\section{The ladder and the quantity to be bounded}

A current that passes a bond can break it by pumping a vibrational mode one quantum at a time. The slope of the breaking rate against current on a log-log plot is the current exponent. The occupation of the mode at finite temperature sets a ceiling on this exponent. Two derivations of the ceiling follow.

Take a harmonic mode with quantum $\hbar\omega$ at lattice temperature $T$. Its levels are $n=0,1,\dots,N$, and the bond breaks from level $N$. The rate from $n$ to $n+1$ is $(n+1)P_u$, and the rate from $n+1$ to $n$ is $(n+1)P_d$, with
\begin{equation}
P_u = w e^{-x}+S,\qquad P_d = w+S,\qquad x=\frac{\hbar\omega}{k_BT}>0 .
\label{rates}
\end{equation}
Here $w$ is the relaxation rate of the first excited level at zero current. Detailed balance fixes the thermal upward rate as $we^{-x}$. The current adds the same rate $S$ to both directions, and $S$ is proportional to the current $I$.

Let the loss through bond breaking be left out of the balance between levels. In the steady state no net flow then passes between neighbours, so $(n+1)P_u p_n=(n+1)P_d p_{n+1}$ for the occupations $p_n$. Repeated use of this relation gives
\begin{equation}
\frac{p_n}{p_0}=r^n,\qquad r=\frac{P_u}{P_d}.
\label{ladder}
\end{equation}
With an escape rate $\nu$ from level $N$ that does not depend on current, the breaking rate per occupation of the ground level is
\begin{equation}
R=\nu\,\frac{p_N}{p_0}=\nu\left(\frac{we^{-x}+S}{w+S}\right)^{N}.
\label{R}
\end{equation}
The local current exponent is the logarithmic slope
\begin{equation}
d=\frac{d\ln R}{d\ln I}=\frac{d\ln R}{d\ln S}.
\label{defd}
\end{equation}
The second equality holds because $\ln S$ and $\ln I$ differ by a constant.

The result to be proved is
\begin{equation}
d\le d_{\max}=N\tanh\frac{x}{4},\qquad\text{with equality at } S=S_*=we^{-x/2}\text{ alone.}
\label{result}
\end{equation}

\section{First derivation: differentiate in a centred logarithmic variable}

The current-driven rate $S$ competes with two thermal rates, $we^{-x}$ for climbing and $w$ for falling. Their geometric mean is $we^{-x/2}$. Measure the current from this point on a logarithmic scale:
\begin{equation}
u=\ln\frac{S}{we^{-x/2}},\qquad \frac{S}{w}=e^{u-x/2}.
\end{equation}
The ratio of climbing to falling becomes
\begin{equation}
r=\frac{e^{-x}+e^{u-x/2}}{1+e^{u-x/2}} .
\end{equation}
Take the factor $e^{-x/2}\,e^{u/2-x/4}$ out of the numerator and $e^{u/2-x/4}$ out of the denominator. What remains in each is a sum of two exponentials with opposite arguments, hence
\begin{equation}
r=e^{-x/2}\,\frac{\cosh\left(\frac{u}{2}+\frac{x}{4}\right)}{\cosh\left(\frac{u}{2}-\frac{x}{4}\right)} .
\label{coshform}
\end{equation}
Since $d\ln S=du$ at fixed $x$ and $w$, the exponent is
\begin{equation}
d=N\frac{d\ln r}{du}=\frac{N}{2}\left[\tanh\left(\frac{u}{2}+\frac{x}{4}\right)-\tanh\left(\frac{u}{2}-\frac{x}{4}\right)\right].
\end{equation}
Two identities combine the terms. With $A=u/2+x/4$ and $B=u/2-x/4$,
\begin{equation}
\tanh A-\tanh B=\frac{\sinh(A-B)}{\cosh A\cosh B},\qquad
2\cosh A\cosh B=\cosh(A+B)+\cosh(A-B).
\end{equation}
Because $A+B=u$ and $A-B=x/2$,
\begin{equation}
d(u)=N\,\frac{\sinh(x/2)}{\cosh u+\cosh(x/2)} .
\label{profile}
\end{equation}
The numerator is positive and does not depend on $u$. The denominator is smallest where $\cosh u=1$, which happens at $u=0$ and nowhere else. The maximum is therefore
\begin{equation}
d_{\max}=N\,\frac{\sinh(x/2)}{1+\cosh(x/2)}
=N\,\frac{2\sinh(x/4)\cosh(x/4)}{2\cosh^2(x/4)}=N\tanh\frac{x}{4},
\end{equation}
and $u=0$ means $S=we^{-x/2}$. This is the result in \eqref{result}.

Equation \eqref{profile} also gives the shape of the peak. It is even in $u$, so raising the current from its peak value by some factor lowers the exponent as much as dividing the current by that factor. The exponent falls to half its maximum where
\begin{equation}
\cosh u_{1/2}=2+\cosh\frac{x}{2}.
\label{half}
\end{equation}

\section{Second derivation: compare two currents}

The second route compares the rates at two currents and finds the centre at which a given current step raises the rate most. It takes no derivative of the rate formula. Write
\begin{equation}
s=\frac{S}{w},\qquad a=e^{-x},\qquad b=\sqrt a=e^{-x/2},
\end{equation}
and let the current step from $s/g$ to $gs$, with $g>1$. The centre of the step on a logarithmic scale is $s$. The rate grows by the factor $Q^N$, where
\begin{equation}
Q=\frac{(a+gs)(1+s/g)}{(1+gs)(a+s/g)}
=\frac{a+s^2+gs+as/g}{a+s^2+s/g+ags}.
\end{equation}
The numerator exceeds the denominator by $s(1-a)(g-1/g)$. Division of both by $s$ gives
\begin{equation}
Q=1+\frac{(1-a)(g-1/g)}{M+1/g+ag},\qquad M=s+\frac{a}{s}.
\label{Q}
\end{equation}
The centre $s$ enters through $M$ alone, and $Q$ falls as $M$ grows. Completing the square,
\begin{equation}
M=\left(\sqrt s-\frac{b}{\sqrt s}\right)^2+2b\ \ge\ 2b,
\label{square}
\end{equation}
with equality at $s=b$ alone. A step of any size $g$ thus gains most when it is centred on $S=we^{-x/2}$. At that centre the numerator and denominator of $Q$ are perfect squares up to common factors, and
\begin{equation}
Q_{\max}=\left(\frac{g+b}{1+bg}\right)^2 .
\label{Qmax}
\end{equation}

The mean exponent over a step is the growth of $\ln R$ divided by the growth of $\ln I$, which is $2\ln g$:
\begin{equation}
m(s,g)=\frac{N\ln Q}{2\ln g}.
\label{mean}
\end{equation}
Now shrink the step. Put $g=e^v$ with $v\to0$. Then $g-1/g=2\sinh v$, and $2\sinh v/(2v)\to1$. The second term of \eqref{Q} tends to zero, so $\ln Q$ divided by that term tends to 1. Therefore
\begin{equation}
\lim_{g\to1}m(s,g)=N\,\frac{1-a}{M+1+a}.
\label{limit}
\end{equation}
This limit is the local exponent $d$, because $\ln R$ is a differentiable function of $\ln S$. By \eqref{square} it is largest at $s=b$ alone, where $M=2b$:
\begin{equation}
d_{\max}=N\,\frac{1-b^2}{(1+b)^2}=N\,\frac{1-b}{1+b}
=N\,\frac{e^{x/4}-e^{-x/4}}{e^{x/4}+e^{-x/4}}=N\tanh\frac{x}{4}.
\end{equation}
The result \eqref{result} is recovered.

\section{What each route assumes}

Both routes start from \eqref{R} and share its premises:
\begin{itemize}
\item $S$ is proportional to the current and enters $P_u$ and $P_d$ equally.
\item $w$, $T$, $\hbar\omega$, $N$ and $\nu$ do not change with current. This excludes self-heating.
\item The ladder is harmonic and in its steady state, and breaking does not disturb the balance between levels.
\end{itemize}

The first route uses the derivative of $\ln R$ at each current. It needs the premises in a neighbourhood of that current, and it yields the whole profile \eqref{profile}.

The second route uses the rates at the two ends of a step. Its finite-step result \eqref{Qmax} needs the same $w$, $x$, $N$ and $\nu$ at both ends, and no differentiability. Differentiability enters in the last step, where the limit is identified with the local exponent.

One more choice is common to both. The rate $R$ refers to the occupation of the ground level. The breaking rate per bond is $R_b=p_0R$, with
\begin{equation}
p_0=\frac{1}{Z},\qquad Z=\sum_{n=0}^{N}r^n=\frac{1-r^{N+1}}{1-r}.
\end{equation}
Since $d\ln Z/d\ln r$ is the mean level $\langle n\rangle$, the exponent of $R_b$ is
\begin{equation}
\frac{d\ln R_b}{d\ln I}=\left(1-\frac{\langle n\rangle}{N}\right)d,\qquad
\langle n\rangle=\frac{r}{1-r}-\frac{(N+1)r^{N+1}}{1-r^{N+1}} .
\label{norm}
\end{equation}
The mean level lies between 0 and $N$, so this exponent is positive and smaller than $d$. The value $N\tanh(x/4)$ remains an upper bound for the rate per bond, but that rate does not reach it.

\section{Meaning of the peak}

At $u=0$ equation \eqref{coshform} gives $r=e^{-x/2}$. Define a vibrational temperature $T_v$ by $r=e^{-\hbar\omega/(k_BT_v)}$. Then
\begin{equation}
T_v=2T\qquad\text{at } S=S_* .
\end{equation}
The exponent is largest when the current has doubled the vibrational temperature of the mode.

The two sides of the peak follow from \eqref{rates}. For $S\to0$ both rates tend to their thermal values, and $R$ becomes independent of current. For $S\to\infty$ the ratio $r$ tends to 1, and $R$ saturates at $\nu$. The exponent vanishes in both limits.

Since $\tanh y<1$ and $\tanh y<y$ for $y>0$, the maximum obeys
\begin{equation}
d_{\max}<N\qquad\text{and}\qquad d_{\max}<\frac{N\hbar\omega}{4k_BT}.
\end{equation}
The first limit is approached for $x\to\infty$, the second for $x\to0$.

\section{Numbers for a model Si--D stretching mode}

Consider a model of the stretching mode of deuterium bonded to silicon at 300 K. Its assumed parameters are a quantum of 190 meV, $N=$ 12 levels to climb and a relaxation rate $w$ of 10¹⁰ s$^{-1}$. The current enters through an assumed excitation cross-section $\sigma$ of 10⁻¹⁸ cm$^2$. With current density $J$ and elementary charge $q$,
\begin{equation}
S=\frac{\sigma J}{q},\qquad J_*=\frac{q\,w}{\sigma}\,e^{-x/2}.
\end{equation}
For a fixed conducting area $J$ is proportional to $I$, and the exponents in $J$ and $I$ agree. All values below belong to this model.

The reduced quantum is $x=$ 7.35, and the maximum exponent is 11.41, compared with $N=$ 12. It occurs at 4.06 × 10⁷ A/cm$^2$, where the vibrational temperature is 600 K. There the mean level is 0.0260, and \eqref{norm} gives an exponent of 11.38 for the rate per bond.

Equation \eqref{profile} gives the exponent away from the peak:

\begin{center}
\begin{tabular}{ll}
Current density & Exponent $d$\\
\hline
$J_*$ & 11.4\\
$10J_*$ or $J_*/10$ & 9.54\\
100 $J_*$ or $J_*$/100 & 3.39
\end{tabular}
\end{center}

By \eqref{half} the exponent is at least half its maximum within 1.64 decades of current on either side of $J_*$.

At 400 K, with the other parameters unchanged, the maximum exponent is 10.6 and lies at 1.02 × 10⁸ A/cm$^2$. The drop follows from the smaller $x$. The shift to higher current follows from the factor $e^{-x/2}$.

The plot below shows the exponent \eqref{profile} against current density at 300 K and 400 K, with the quantum of 190 meV, $N=$ 12, $w$ and $\sigma$ held fixed. Each curve is symmetric about its peak on the logarithmic current axis and stays below the line at $N$. The peak at the higher temperature is lower, narrower and displaced to higher current.

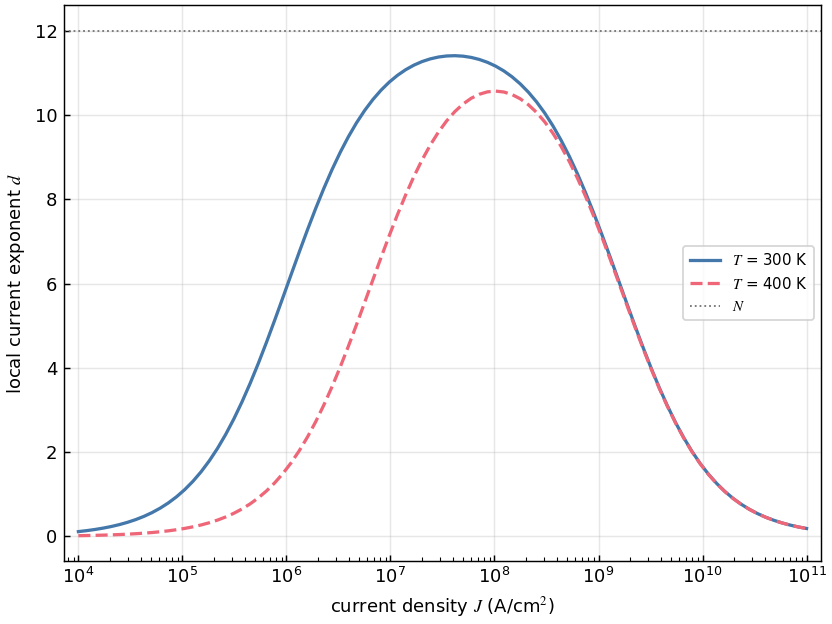

\section{Use in lifetime projection}

Let identical bonds break independently at the constant rate $R_b$. The intact fraction after time $t$ is $e^{-R_bt}$. The time to reach a fixed broken fraction $\phi$ is
\begin{equation}
t_f=\frac{1}{R_b}\ln\frac{1}{1-\phi}.
\end{equation}
Let $J_1$ be the current density in use and $J_2>J_1$ the one under stress. Integration of the exponent of $R_b$ over $\ln J$, with the bound applied at each point, gives
\begin{equation}
\frac{t_f(J_1)}{t_f(J_2)}=\frac{R_b(J_2)}{R_b(J_1)}<\left(\frac{J_2}{J_1}\right)^{N\tanh(x/4)} .
\label{life}
\end{equation}
This caps the lifetime gained by lowering the current. For the model at 300 K, halving the current density multiplies the lifetime by less than 2710. A power law with exponent $N$ would give 4096.

\subsection*{A straight line drawn from the peak}

Suppose the slope of $\ln R$ is taken at $J_*$ and continued as a straight line to $J_*/\kappa$, with $\kappa>1$. The line predicts that the rate falls by $\kappa^{d_{\max}}$. By \eqref{coshform} the model rate falls by
\begin{equation}
\frac{R(J_*)}{R(J_*/\kappa)}=\left[\frac{\cosh\left(\frac12\ln\kappa+\frac{x}{4}\right)}{\cosh\left(\frac12\ln\kappa-\frac{x}{4}\right)}\right]^N .
\label{fall}
\end{equation}
This is the smaller fall, because the local exponent lies below $d_{\max}$ everywhere between the two currents. For $\kappa=10$ the line understates $R$ by a factor of 3.72.

\subsection*{The least number of levels behind a slope}

The bound can be read backwards. A slope $m$ of $\ln R_b$ against $\ln I$, taken at any current, requires
\begin{equation}
N\ge\frac{m}{\tanh(x/4)} .
\end{equation}
Take a made-up reading of $m=$ 8.7 for a mode with the assumed quantum at 300 K. The right-hand side is 9.15, so the ladder has at least 10 steps. The weaker condition $N\ge m$ would have allowed 9.

\subsection*{A stress sweep of finite width}

A sweep over one decade of current, centred on $J_*$, has $g=\sqrt{10}$. Equations \eqref{Qmax} and \eqref{mean} give its mean exponent as
\begin{equation}
m_*=\frac{N}{\ln g}\,\ln\frac{g+e^{-x/2}}{1+g\,e^{-x/2}} .
\end{equation}
For the model at 300 K this is 11.28. It is the largest mean exponent of $R$ that any one-decade sweep can show in this model, and it lies below the local maximum of 11.41.